# What gap bowing does to a Kane mass

This is a model alloy of two direct-gap semiconductors, A and B. At each composition, we interpolate the inputs and put them into the Kane formula:

$$\frac{1}{m}=F+E_P\,\frac{E_g+2\Delta/3}{E_g(E_g+\Delta)}$$

Here $m$ is in units of $m_0$, $E_g$ is the gap at $\Gamma$, $\Delta$ the spin-orbit splitting and $E_P$ the Kane energy. $F$ collects the remaining contributions. It is fitted to the mass at each end, which is why all three curves are pinned there.

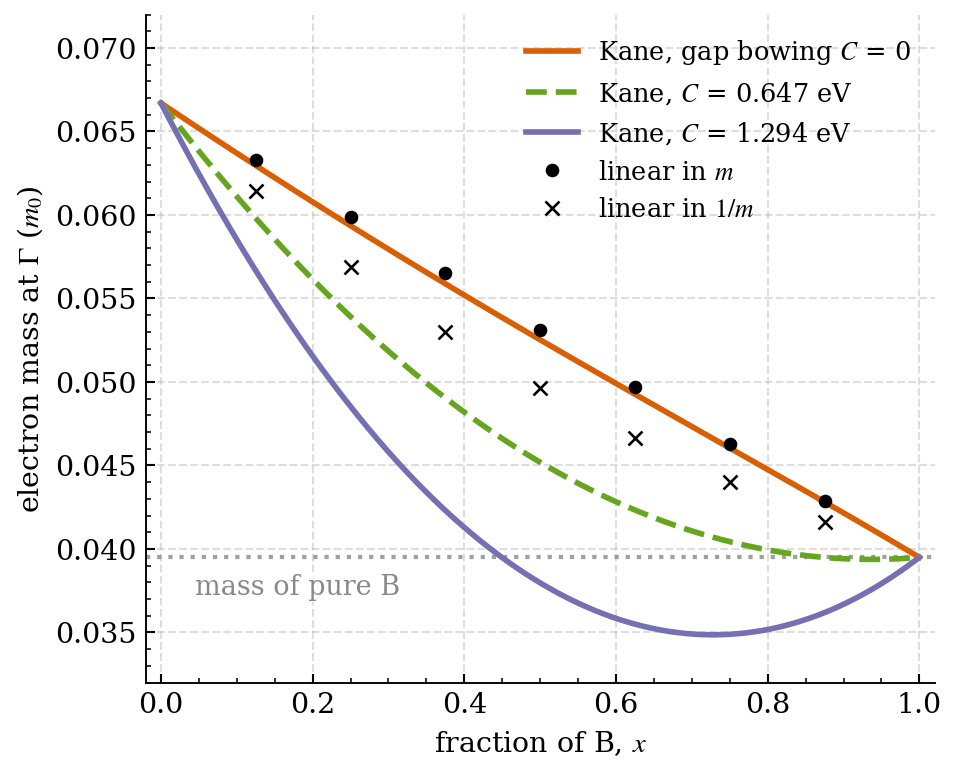

The setting I'm turning is $C$, which lowers the gap by $Cx(1-x)$. Everything else stays put, including the bowing of $\Delta$.

Start with the orange curve, $C=0$. See which set of markers it follows. The formula is built for $1/m$, but its main term makes $m$ roughly proportional to $E_g$, and here $E_g$ is linear in $x$.

Now stand at $x=0.5$ and go down from orange to green. The gap has dropped by $0.647/4\approx0.162$ eV. With $m/E_g$ near $0.045\,m_0$/eV, the mass should fall by about $0.007\,m_0$. Check that against the axis, then take the next step, down to blue. Doubling $C$ roughly doubles the drop.

Next, follow the green curve to its right-hand end, where it slips under the dotted line and comes back up. At this setting the gap itself has no minimum: it falls all the way to B, because $C$ is smaller than the 0.695 eV between the end gaps. So why does the mass turn?

Write $m=rE_g$. From A to B, $r$ rises from about 0.044 to 0.049 $m_0$/eV. Near B, that rise overtakes the last, slow fall of the gap.

The same competition acts on the blue curve. Its gap is smallest at $x=0.77$. Drop a vertical from the lowest point of the mass curve: which side of 0.77 do you land on? That offset is $r$ at work.

Run time: a run of the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
